# Predicting the loop tilt of a ferroelectric capacitor with an interfacial oxide

A model of an SrBi$_2$Ta$_2$O$_9$ capacitor consists of a ferroelectric film in series with a non-switching interfacial oxide, the dead layer. The stack has total thickness $h$ = 200 nm, of which the oxide takes $t$ = 2 nm. The material parameters are assumed: oxide relative permittivity $\varepsilon_d$ = 40, internal switching field $E_c$ = 5 × 10⁴ V/cm and switchable polarization $P_s$ = 0.06 C/m².

The loop is plotted as displacement $D$ against nominal field $E = V/h$. How do the slope, voltage span and position of its rising switching branch respond to each of these changes, made separately from the reference stack?

- **A.** The oxide thickness doubles at fixed $h$, so the ferroelectric becomes thinner.
- **B.** The oxide thickness doubles while the ferroelectric keeps its thickness, so $h$ grows by $t$.
- **C.** The ferroelectric is made thicker until $h$ doubles, with the oxide unchanged.
- **D.** The oxide permittivity rises to an assumed value of 60.
- **E.** The switching field rises to an assumed value of 7.5 × 10⁴ V/cm.

## The relation behind the prediction

The layers are planar and uniform, the oxide is a linear dielectric, and no free charge sits at the interface between the layers. Fields and $D$ are positive from the first electrode to the second, and $V$ is the potential of the first minus that of the second.

Without free interface charge, $D$ is the same in both layers. The oxide field is therefore $D/(\varepsilon_0\varepsilon_d)$. While the polarization reverses on the rising branch, the ferroelectric field is taken to stay at $E_c$. Adding the two voltage drops gives

$$V = E_c(h-t) + \frac{D\,t}{\varepsilon_0\varepsilon_d}.$$

Division by $h$ and differentiation with respect to $D$, at constant $E_c$, give

$$\frac{dE}{dD} = \frac{t}{\varepsilon_0\varepsilon_d h}
\qquad\Longrightarrow\qquad
\frac{dD}{dE} = \frac{\varepsilon_0\varepsilon_d h}{t}.$$

Two more quantities locate the branch. In the ferroelectric, $D$ is the sum of a linear dielectric part, fixed by the constant field, and the polarization. As the polarization goes from $-P_s$ to $+P_s$, $D$ changes by $2P_s$, and the applied voltage must rise by

$$\Delta V = \frac{2P_s t}{\varepsilon_0\varepsilon_d}.$$

The straight line containing the branch meets $D=0$ at

$$E_0 = E_c\left(1-\frac{t}{h}\right).$$

## Prediction by reasoning

During switching the ferroelectric holds a fixed voltage, so every increment of applied voltage falls across the oxide. The slope against voltage is thus the oxide capacitance per area, $\varepsilon_0\varepsilon_d/t$. Plotting against $V/h$ multiplies it by $h$.

- **A.** Twice the oxide thickness halves its capacitance. With $h$ fixed, the slope halves and the voltage span doubles.
- **B.** The capacitance again halves, but the larger $h$ compresses the field axis. The slope changes by the factor $(h+t)/(2h)$, which lies above one half. The voltage span doubles, as in A.
- **C.** The oxide capacitance is unchanged, so the voltage span stays the same. The same span divided by twice the thickness gives twice the slope.
- **D.** The oxide capacitance rises in proportion to $\varepsilon_d$. The slope rises by that factor, and the voltage span falls by it.
- **E.** The switching field sets the constant voltage across the ferroelectric and drops out of the derivative. Slope and span stay the same, while $E_0$ rises in proportion to $E_c$.

## Prediction by calculation

Inserting the reference and changed parameters into the three formulas gives the model's response:

| Case | Slope, C/(V m) | Slope relative to reference | $\Delta V$, V | $E_0$, V/cm |
|---|---:|---:|---:|---:|
| Reference | 3.54 × 10⁻⁸ | 1 | 0.678 | 4.950 × 10⁴ |
| A | 1.77 × 10⁻⁸ | 0.500 | 1.36 | 4.900 × 10⁴ |
| B | 1.79 × 10⁻⁸ | 0.505 | 1.36 | 4.901 × 10⁴ |
| C | 7.08 × 10⁻⁸ | 2 | 0.678 | 4.975 × 10⁴ |
| D | 5.31 × 10⁻⁸ | 1.50 | 0.452 | 4.950 × 10⁴ |
| E | 3.54 × 10⁻⁸ | 1 | 0.678 | 7.425 × 10⁴ |

The calculation confirms each predicted sign and factor. It also separates two causes of a changed slope: at fixed $P_s$, a change in ferroelectric thickness alone leaves $\Delta V$ unchanged, whereas a change in $t/\varepsilon_d$ changes $\Delta V$ in the same proportion.

The plot below shows the straight lines containing the rising branches for the reference stack ($h$ = 200 nm, $t$ = 2 nm, $\varepsilon_d$ = 40, $E_c$ = 5 × 10⁴ V/cm) and for cases A, C, D and E, each with its other parameters at the reference values; B is left out because it nearly coincides with A. Changes A, C and D tilt the line while its crossing of $D=0$ hardly moves, whereas E shifts the line to higher field without changing its slope.

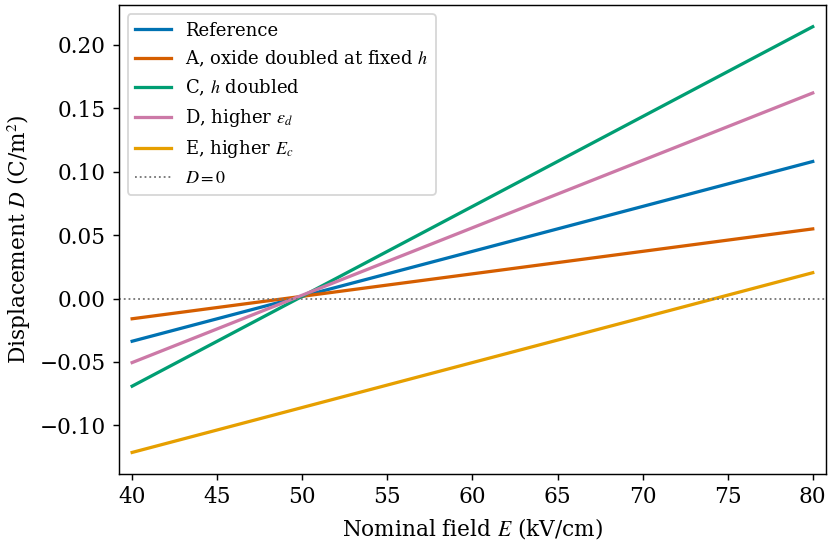

